# Kinetic energy from a level shift

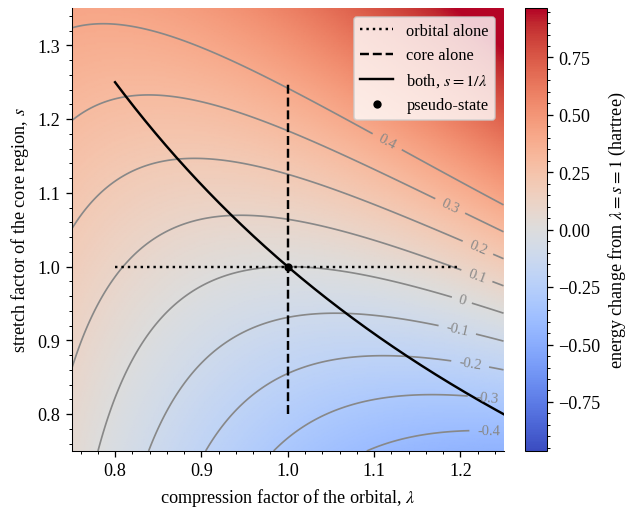

**Black dot.** One electron occupies a nodeless pseudo-orbital that replaces the 2s state of a $Z=4$ Coulomb ion. Its kinetic and potential energies satisfy $T+V=-2$ hartree. Elsewhere on the map the orbital is only rescaled, not re-solved.

**Dotted line, at the dot.** Compare its direction with that of the zero contour. Their tangency is stationarity: compressing the orbital alone costs nothing to first order.

**Dashed line, between the contours −0.1 and 0.1.** Only the pseudopotential's short-range part changes, from $\Delta V(r)$ at radius $r$ to $s^{-1}\Delta V(r/s)$. The contours lie about 0.13 apart in $s$, so the slope is $0.2/0.13\approx1.5$ hartree. By the Hellmann–Feynman theorem, this is also the initial shift rate of the re-solved level.

**Solid curve, between the same contours.** Read off the interval in $\lambda$ and form the slope again. Core and orbital now shrink together and all potential energy scales as $\lambda$, so the energy change is $\lambda^2T+\lambda V+2$, with slope $2T+V=T-2$ at the dot. Since the orbital's share vanishes there, this slope must be the dashed one with its sign reversed.

**Back to the dashed line.** Its slope therefore gives $T\approx2-1.5=0.5$ hartree. The true 2s state, at the same eigenvalue, has $T=2$: a level shift has exposed the kinetic energy lost with the node.